\section{Swelling ratio and shell diffusivity of a sorbent grain from its mass gain}

A dry bed removes hydrogen fluoride from an exhaust stream by binding it in a solid. For a sorbent of calcium oxide we take the reaction to be
\begin{equation}
\mathrm{CaO(s)}+2\,\mathrm{HF(g)}\longrightarrow \mathrm{CaF_2(s)}+\mathrm{H_2O(g)},
\label{eq:reaction}
\end{equation}
so that $b=1/2$ mole of oxide is consumed per mole of HF. In a dense grain the fluoride is taken to form a shell around the unreacted oxide, and further HF has to cross this shell. Two parameters describe the shell: the volume ratio $Z$, which is the volume of fluoride formed per volume of oxide consumed, and the effective diffusivity $D_e$ of HF. We infer both from the growth of the grain's mass and radius, and follow the errors of the readings through to the results.

\subsection{The data and the problem}

The readings below are made for the exercise and rounded as data are. They describe a model sorbent, and the parameters inferred from them are those of the model.

A sparse layer of equal spherical grains rests on a balance. The initial radius is $R=(1000\pm 20)$ nm, and the oxide has an assumed molar density $\rho=0.06$ mol/cm$^3$. From the time $t=0$ the grains are exposed to an ideal gas at $T=600$ K with an HF partial pressure $P_{\mathrm{HF}}=100$ Pa. The molar concentration of HF is
\begin{equation}
c_0=\frac{P_{\mathrm{HF}}}{N_Ak_BT}=0.0200\ \mathrm{mol/m^3},
\end{equation}
and it has a relative uncertainty of $3\,\%$.

The balance records the mass gain $\Delta m$, which is divided by the initial mass $m_0$ to give $w=\Delta m/m_0$. By Eq.~\eqref{eq:reaction}, each converted formula unit gains two fluorine atoms and loses one oxygen atom. If the water leaves the grain, the converted fraction $X$ of the oxide is
\begin{equation}
X=\frac{w}{w_\infty},\qquad
w_\infty=\frac{2m_{\mathrm F}-m_{\mathrm O}}{m_{\mathrm{Ca}}+m_{\mathrm O}}=0.3923,
\label{eq:conversion}
\end{equation}
with the atomic masses $m_{\mathrm{Ca}}=40.078$ amu, $m_{\mathrm O}=15.999$ amu and $m_{\mathrm F}=18.998$ amu. Table~\ref{tab:data} lists the six readings and the conversions that follow from them.

\begin{table}[h]
\centering
\caption{Relative mass gains made for the exercise, and the conversions from Eq.~\eqref{eq:conversion}.}
\label{tab:data}
\begin{tabular}{cccc}
\hline
$i$ & $t_i$ (s) & $w_i$ & $X_i$\\
\hline
1 & $900$ & $0.091$ & $0.232$\\
2 & $2700$ & $0.151$ & $0.385$\\
3 & $7200$ & $0.234$ & $0.597$\\
4 & $14400$ & $0.310$ & $0.790$\\
5 & $21600$ & $0.353$ & $0.900$\\
6 & $28800$ & $0.379$ & $0.966$\\
\hline
\end{tabular}
\end{table}

Each $w_i$ has a scatter $\sigma_w=0.001$, rounding included, which corresponds to $\sigma_X=\sigma_w/w_\infty=0.0025$. In addition, an error in $m_0$ multiplies all six readings by a common factor $1+\varepsilon$, with $\sigma_\varepsilon=0.5\,\%$. The times are taken as free of error. After the last reading the grains stay in the gas until they are fully converted, and the ratio of their final to their initial radius is found to be $s_f=1.13\pm 0.01$.

All uncertainties are standard deviations of mutually independent, normally distributed errors of zero mean, and we propagate them to first order. The problem is to find $Z$ and $D_e$ with their uncertainties, to decide whether the mass readings by themselves reveal the swelling, and to predict the time of full conversion.

\subsection{The conversion law}

The model rests on the following premises. The grain is isothermal and stays spherical. Its core of radius $r_c$ is covered by a uniform, adherent shell of outer radius $r_o$, and $Z$ and $D_e$ are constants. The concentration $c(r)$ in the shell is defined as that of a gas in equilibrium with the shell at the radius $r$, and the outward molar flux of HF is $-D_e\,\partial c/\partial r$. Diffusion through the shell controls the rate: $c=c_0$ at the outer surface and $c=0$ at the core, and the departing water has no effect on the reaction. The profile is quasi-steady, which means that storage of HF in the shell and its transport by the motion of the solid are left out.

The core holds the fraction $1-X$ of the initial volume, and the shell holds $Z$ times the fraction $X$. Hence
\begin{equation}
r_c=R(1-X)^{1/3},\qquad r_o=Rs,\qquad s=[1+(Z-1)X]^{1/3}.
\label{eq:radii}
\end{equation}
The grain swells if $Z>1$, and at full conversion $s$ equals $s_f=Z^{1/3}$.

In a quasi-steady profile the inward molar flow $W=4\pi r^2D_e\,\partial c/\partial r$ is the same through every sphere in the shell. Integration from $r_c$ to $r_o$ gives
\begin{equation}
W=\frac{4\pi D_ec_0}{1/r_c-1/r_o}.
\label{eq:flow}
\end{equation}
The grain starts with $\tfrac43\pi R^3\rho$ moles of oxide and loses $bW$ moles per unit time, so that $\tfrac43\pi R^3\rho\,dX/dt=bW$. With Eqs.~\eqref{eq:radii} and \eqref{eq:flow} this balance becomes
\begin{equation}
\frac23\left[(1-X)^{-1/3}-\frac1s\right]\frac{dX}{dt}=K,\qquad
K=\frac{2bD_ec_0}{\rho R^2}.
\label{eq:rate}
\end{equation}
We integrate from $X=0$ at $t=0$. The first term gives $1-(1-X)^{2/3}$. In the second we substitute $dX=3s^2ds/(Z-1)$ and obtain $(s^2-1)/(Z-1)$. Thus
\begin{equation}
g(X,Z)\equiv 1-(1-X)^{2/3}-\frac{s^2-1}{Z-1}=Kt.
\label{eq:g}
\end{equation}
Multiplication by $Z-1$ yields the Carter--Valensi law,
\begin{equation}
Z-(Z-1)(1-X)^{2/3}-[1+(Z-1)X]^{2/3}=\frac{2(Z-1)\,bD_ec_0\,t}{\rho R^2}.
\label{eq:carter}
\end{equation}
Both sides of Eq.~\eqref{eq:carter} vanish at $Z=1$, so we use $g$ for the inversion. Since $Z-1=(s^3-1)/X$, it can be written as
\begin{equation}
g(X,Z)=1-(1-X)^{2/3}-\frac{X(s+1)}{s^2+s+1},
\label{eq:gregular}
\end{equation}
which is regular at $Z=1$ and there reduces to $1-(1-X)^{2/3}-2X/3$, the law for a grain of constant size. Setting $X=1$ gives the time of full conversion,
\begin{equation}
t_f=\frac{g(1,Z)}{K},\qquad g(1,Z)=\frac{Z^{2/3}}{Z^{2/3}+Z^{1/3}+1}.
\label{eq:tf}
\end{equation}
Under the stated premises the law holds for $0\le t\le t_f$.

\subsection{What the mass curve can determine}

The quantities $D_e$, $c_0$, $\rho$ and $R$ enter Eq.~\eqref{eq:g} through the single rate constant $K$. The parameters of the mass curve are therefore $K$ and $Z$, and $D_e$ is recovered from $K$ afterwards. The response of $g$ to its two arguments is
\begin{equation}
\frac{\partial g}{\partial X}=\frac23\left[(1-X)^{-1/3}-\frac1s\right],\qquad
\frac{\partial g}{\partial Z}=\frac{X^2(s+2)}{3s\,(s^2+s+1)^2}.
\label{eq:partials}
\end{equation}
The second expression follows from Eq.~\eqref{eq:gregular} with $\partial s/\partial Z=X/(3s^2)$. Both derivatives are positive for $0<X<1$, the first because $r_o>r_c$. Each time up to $t_f$ thus belongs to one conversion, and at fixed $K$ a larger $Z$ delays every conversion.

Expansion of Eq.~\eqref{eq:g} for small $X$ gives
\begin{equation}
Kt=\frac{ZX^2}{9}\left[1+\frac49(2-Z)X+O(X^2)\right].
\label{eq:early}
\end{equation}
To leading order $X^2=9Kt/Z$, so that early readings fix the ratio $K/Z$: a thicker shell with a proportionally larger diffusivity produces the same initial curve. The separation of $Z$ from $K$ has to come from the higher terms.

To make this quantitative we define two sensitivities,
\begin{equation}
\lambda=\frac{\partial\ln g}{\partial X},\qquad
\eta=\frac{\partial\ln g}{\partial\ln Z},
\label{eq:sens}
\end{equation}
which are evaluated from Eqs.~\eqref{eq:gregular} and \eqref{eq:partials}. The factor $\lambda$ converts an error in $X$ into a relative error of the rate constant $g/t$. It diverges as $2/X$ for $X\to0$, and in proportion to $(1-X)^{-1/3}$ for $X\to1$. The factor $\eta$ converts a relative change of $Z$ into a relative change of $g/t$. By Eq.~\eqref{eq:early} it tends to 1 for $X\to0$, and by Eq.~\eqref{eq:tf} it ends at
\begin{equation}
\eta_f=\eta(1,Z)=\frac{Z^{1/3}+2}{3\,(Z^{2/3}+Z^{1/3}+1)},
\label{eq:etaf}
\end{equation}
which is below $1/3$ for a swelling grain. A wrong value of $Z$ therefore shifts the rate constants from early and late readings by different factors, and the drift between them identifies $Z$.

\subsection{Inversion}

For a trial value of $Z$, each reading supplies its own rate constant and its logarithm,
\begin{equation}
K_i=\frac{g(X_i,Z)}{t_i},\qquad y_i=\ln K_i,
\end{equation}
where rate constants inside logarithms are expressed in one common unit. The scatter gives $y_i$ the standard deviation $\lambda_i\sigma_X$, the index $i$ denoting evaluation at $X_i$. We introduce the weights, their sum and the weighted mean of any quantity $f_i$,
\begin{equation}
p_i=\frac{1}{\lambda_i^2\sigma_X^2},\qquad S_0=\sum_ip_i,\qquad
\langle f\rangle=\frac1{S_0}\sum_ip_if_i .
\end{equation}
With the residuals $e_i=y_i-\ln K$, we minimise $\chi^2=\sum_ip_ie_i^2$ with respect to $\ln K$ and $\ln Z$ at fixed weights. The two conditions are
\begin{equation}
\sum_ip_ie_i=0,\qquad \sum_ip_i\eta_ie_i=0 .
\label{eq:normal}
\end{equation}
The first gives $\ln K=\langle y\rangle$. Inserting this into the second leaves one equation for $Z$,
\begin{equation}
\langle\eta y\rangle-\langle\eta\rangle\langle y\rangle=0,
\label{eq:Zroot}
\end{equation}
in which $p_i$, $\eta_i$ and $y_i$ are all evaluated at the trial value. A numerical search between $Z=1$ and $Z=2$ gives the estimates
\begin{equation}
\hat Z=1.47,\qquad \hat K=1.02 \times 10^{-5}\ \mathrm{s^{-1}}.
\label{eq:fit}
\end{equation}

\begin{table}[h]
\centering
\caption{Rate constants from the single readings, without swelling and with the fitted volume ratio. The last three columns refer to $Z=\hat Z$.}
\label{tab:fit}
\begin{tabular}{cccccc}
\hline
$i$ & $K_i$ at $Z=1$ (s$^{-1}$) & $K_i$ at $\hat Z$ (s$^{-1}$) & $\lambda_i$ & $\eta_i$ & $e_i\sqrt{p_i}$\\
\hline
1 & $7.44 \times 10^{-6}$ & $1.04 \times 10^{-5}$ & $8.95$ & $0.854$ & $0.94$\\
2 & $7.46 \times 10^{-6}$ & $1.01 \times 10^{-5}$ & $5.61$ & $0.763$ & $-0.58$\\
3 & $7.82 \times 10^{-6}$ & $1.01 \times 10^{-5}$ & $3.95$ & $0.638$ & $-0.78$\\
4 & $8.34 \times 10^{-6}$ & $1.03 \times 10^{-5}$ & $3.52$ & $0.516$ & $1.05$\\
5 & $8.54 \times 10^{-6}$ & $1.02 \times 10^{-5}$ & $3.82$ & $0.435$ & $-0.04$\\
6 & $8.73 \times 10^{-6}$ & $1.02 \times 10^{-5}$ & $5.04$ & $0.371$ & $-0.46$\\
\hline
\end{tabular}
\end{table}

Table~\ref{tab:fit} shows that every residual of this fit lies within two standard deviations. Their squares add to $\chi^2=3.1$, while the scatter of six readings fitted with two parameters has an expected $\chi^2$ of 4. At $\hat Z$ the factor $\lambda$ is smallest at $X=0.79$, and the fourth reading carries the largest weight.

If $Z=1$ is imposed instead, the rate constant from the last reading exceeds that from the first by $17\,\%$. The best fit then has $\chi^2=115$ against an expected value of 5. Its rate constant, and with it the diffusivity, is $20\,\%$ lower than the value that follows from Eq.~\eqref{eq:fit}.

The inversion seeks the volume ratio at which all six readings give the same rate constant, and the figure follows this search by plotting each $K_i=g(X_i,Z)/t_i$ against the trial value of $Z$, with $X_i$ and $t_i$ fixed at the values of Table~\ref{tab:data}. The early readings have the larger $\eta_i$ and rise more steeply, so they lie below the late ones at $Z=1$ and above them at $Z=2$. In between, the curves come together within the scatter of the readings near $\hat Z=1.47$ and $\hat K=1.02 \times 10^{-5}$ s$^{-1}$.

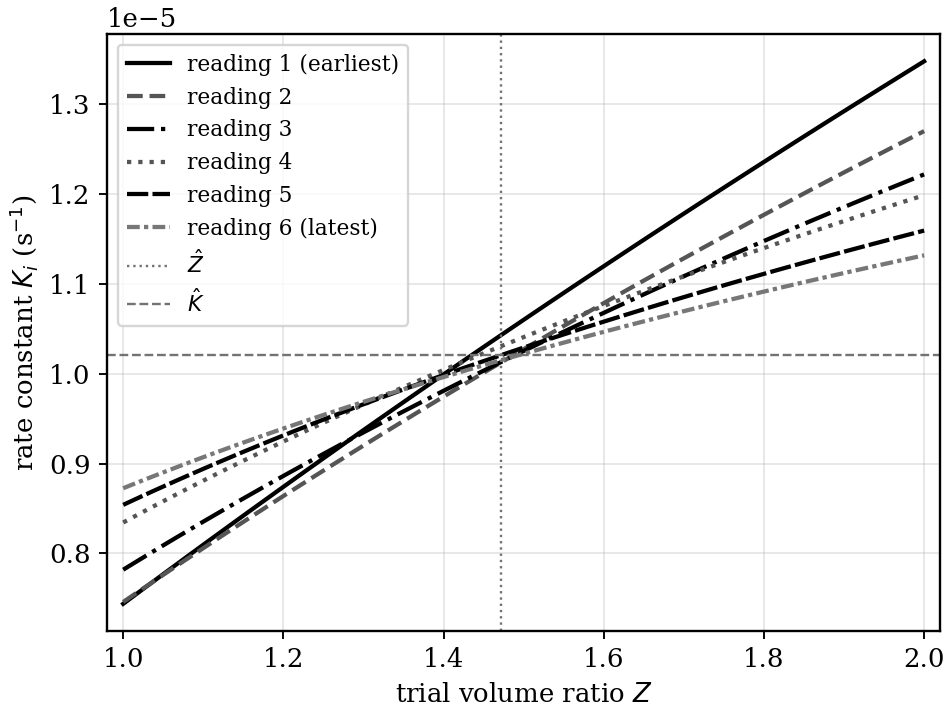

\subsection{How the errors carry through}

For readings without error, all residuals vanish at the true parameters. Errors $\delta X_i$ displace the estimates by $\delta\ln K$ and $\delta\ln Z$ and produce the residuals
\begin{equation}
e_i=\lambda_i\,\delta X_i+\eta_i\,\delta\ln Z-\delta\ln K .
\end{equation}
Because these are of first order, changes of $p_i$ and $\eta_i$ enter Eq.~\eqref{eq:normal} at second order and are dropped. Define
\begin{equation}
\Delta_i=\eta_i-\langle\eta\rangle,\qquad S_2=\sum_ip_i\Delta_i^2 .
\end{equation}
Then $\sum_ip_i\Delta_i=0$ and $\sum_ip_i\Delta_i\eta_i=S_2$. The two conditions \eqref{eq:normal} combine to $\sum_ip_i\Delta_ie_i=0$, from which $\delta\ln K$ drops out. This relation and the first condition give
\begin{equation}
\delta\ln Z=-\frac1{S_2}\sum_ip_i\Delta_i\lambda_i\,\delta X_i,\qquad
\delta\ln K=\langle\lambda\,\delta X\rangle+\langle\eta\rangle\,\delta\ln Z .
\label{eq:linear}
\end{equation}
Equation~\eqref{eq:linear} applies to any pattern of small errors. We use it first for the scatter and then for the common factor.

\paragraph{Scatter.}
The products $\lambda_i\delta X_i$ are independent and have the variances $1/p_i$. The variance of $\delta\ln Z$ is therefore $\sum_ip_i\Delta_i^2/S_2^2=1/S_2$, and that of $\langle\lambda\,\delta X\rangle$ is $1/S_0$. The covariance of these two quantities is proportional to $\sum_ip_i\Delta_i$ and vanishes. It follows that
\begin{equation}
\operatorname{var}(\ln\hat Z)=\frac1{S_2},\qquad
\operatorname{var}(\ln\hat K)=\frac1{S_0}+\frac{\langle\eta\rangle^2}{S_2},\qquad
\operatorname{cov}(\ln\hat K,\ln\hat Z)=\frac{\langle\eta\rangle}{S_2}.
\label{eq:scatter}
\end{equation}
The entries of Table~\ref{tab:fit} give $\langle\eta\rangle=0.545$, $S_0^{-1/2}=0.47\,\%$ and $S_2^{-1/2}=3.5\,\%$. The first percentage is the relative scatter that $\hat K$ would have if $Z$ were known, and the second is the relative scatter of $\hat Z$. Having to fit $Z$ raises the scatter of $\hat K$ to $2.0\,\%$.

The ratio $S_2/S_0$ is the weighted variance of the $\eta_i$, so the precision of $\hat Z$ depends on how wide a range of $\eta$ the readings cover. If the sums are restricted to the first three readings, which end at $X=0.60$, the relative scatter of $\hat Z$ grows to $9.8\,\%$.

\paragraph{Common factor.}
An error in the initial mass gives $\delta X_i=\varepsilon X_i$. Equation~\eqref{eq:linear} then yields $\delta\ln Z=A_Z\varepsilon$ and $\delta\ln K=A_K\varepsilon$, with
\begin{equation}
A_Z=-\frac1{S_2}\sum_ip_i\Delta_i\lambda_iX_i=5.40,\qquad
A_K=\langle\lambda X\rangle+\langle\eta\rangle A_Z=5.96.
\label{eq:amplify}
\end{equation}
Both factors exceed 4. The sign of $A_Z$ follows from the order of the entries in Tables~\ref{tab:data} and \ref{tab:fit}: the product $\lambda_iX_i$ rises along the curve while $\eta_i$ falls. A positive $\varepsilon$ thus raises the late $K_i$ more than the early ones, and the fit compensates with a larger $Z$, which raises the early ones more. The factors $A_Z$ and $A_K$ are unchanged when all weights are multiplied by the same number. Repeating the readings with the same erroneous $m_0$ therefore reduces the scatter and leaves this error as it is. With the given $\sigma_\varepsilon$ it contributes $2.7\,\%$ to $\hat Z$ and $3.0\,\%$ to $\hat K$.

The two sources are independent, so their covariances add. With the indices $K$ and $Z$ standing for the logarithms of the estimates,
\begin{equation}
\begin{aligned}
V_{ZZ}&=\frac1{S_2}+A_Z^2\sigma_\varepsilon^2,\\
V_{KK}&=\frac1{S_0}+\frac{\langle\eta\rangle^2}{S_2}+A_K^2\sigma_\varepsilon^2,\\
V_{KZ}&=\frac{\langle\eta\rangle}{S_2}+A_KA_Z\sigma_\varepsilon^2 .
\end{aligned}
\label{eq:V}
\end{equation}
The mass curve gives $\hat Z=1.47\pm 0.06$, and $\hat K$ has a relative uncertainty of $3.6\,\%$. The correlation coefficient is $V_{KZ}/\sqrt{V_{KK}V_{ZZ}}=0.93$. The value of $\ln\hat Z$ lies $8.8$ standard deviations above zero, so the mass readings reveal the swelling without any measurement of size.

\subsection{Adding the final radius}

The radius ratio gives a second estimate, $Z_s=s_f^3=1.44$. Its relative uncertainty is three times that of $s_f$, namely $\sigma_s=2.7\,\%$. The difference between the two estimates and its variance are
\begin{equation}
d=\ln Z_s-\ln\hat Z,\qquad V_d=V_{ZZ}+\sigma_s^2 .
\end{equation}
Here $d=-0.020$ and $\sqrt{V_d}=0.051$: the two estimates agree within one standard deviation.

Since $d$ has zero mean, a multiple of it can be added to either fitted logarithm without introducing a bias. Let $q$ be $\ln\hat K$ or $\ln\hat Z$. Its covariance with $d$ is $-V_{qZ}$, so $q+\beta d$ has the variance $V_{qq}-2\beta V_{qZ}+\beta^2V_d$, which is smallest at $\beta=V_{qZ}/V_d$. For any two such logarithms $q$ and $v$, the improved estimates and their covariances are
\begin{equation}
q'=q+\frac{V_{qZ}}{V_d}\,d,\qquad
V'_{qv}=V_{qv}-\frac{V_{qZ}V_{vZ}}{V_d}.
\label{eq:update}
\end{equation}
The combined result is
\begin{equation}
Z=1.45\pm 0.03,\qquad K=1.01 \times 10^{-5}\ \mathrm{s^{-1}},
\label{eq:final}
\end{equation}
with a relative uncertainty of $\sqrt{V'_{KK}}=2.1\,\%$ in $K$. The radius ratio contains no time, yet it lowers the uncertainty of the rate constant, because the errors of $\hat K$ and $\hat Z$ are correlated.

\subsection{The diffusivity and the time of full conversion}

Solving the definition of $K$ in Eq.~\eqref{eq:rate} for the diffusivity gives
\begin{equation}
D_e=\frac{\rho R^2K}{2bc_0}=3.02 \times 10^{-11}\ \mathrm{m^2/s}.
\label{eq:De}
\end{equation}
The errors of $K$, $R$ and $c_0$ are independent, and $R$ enters squared. At the assumed $\rho$, therefore,
\begin{equation}
\left(\frac{\sigma_D}{D_e}\right)^2=V'_{KK}+4\left(\frac{\sigma_R}{R}\right)^2+\left(\frac{\sigma_c}{c_0}\right)^2,
\label{eq:budget}
\end{equation}
where $\sigma_D$, $\sigma_R$ and $\sigma_c$ are the standard deviations of $D_e$, $R$ and $c_0$. The square roots of the three terms are $2.1\,\%$, $4.0\,\%$ and $3.0\,\%$, and they combine to $5.4\,\%$. The initial radius makes the largest contribution. Even with $K$ free of error, an uncertainty of $5.0\,\%$ would remain. The inferred $D_e$ is proportional to the assumed molar density, whereas $Z$ and $K$ do not depend on it.

For the same grains in the same gas, Eqs.~\eqref{eq:tf} and \eqref{eq:final} predict full conversion at $t_f=3.72 \times 10^{4}$ s. The errors of $R$ and $c_0$ do not enter this prediction, since it uses $K$ directly. From $\delta\ln t_f=\eta_f\,\delta\ln Z-\delta\ln K$ we obtain its standard deviation $\sigma_t$,
\begin{equation}
\left(\frac{\sigma_t}{t_f}\right)^2=V'_{KK}-2\eta_fV'_{KZ}+\eta_f^2V'_{ZZ}.
\label{eq:tferror}
\end{equation}
With $\eta_f=0.306$ from Eq.~\eqref{eq:etaf}, the relative uncertainty is $1.6\,\%$. This is smaller than that of $Z$, $K$ or $D_e$. The covariance $V'_{KZ}$ is positive, so an overestimate of $Z$, which lengthens the predicted time, tends to come with an overestimate of $K$, which shortens it.

By Eq.~\eqref{eq:tf}, the model grain takes $3g(1,Z)=1.13$ times as long to convert as a grain of constant size with the same $K$. By Eq.~\eqref{eq:g}, the last tenth of its oxide takes the fraction $1-g(9/10,Z)/g(1,Z)$ of the total time, which is $42\,\%$.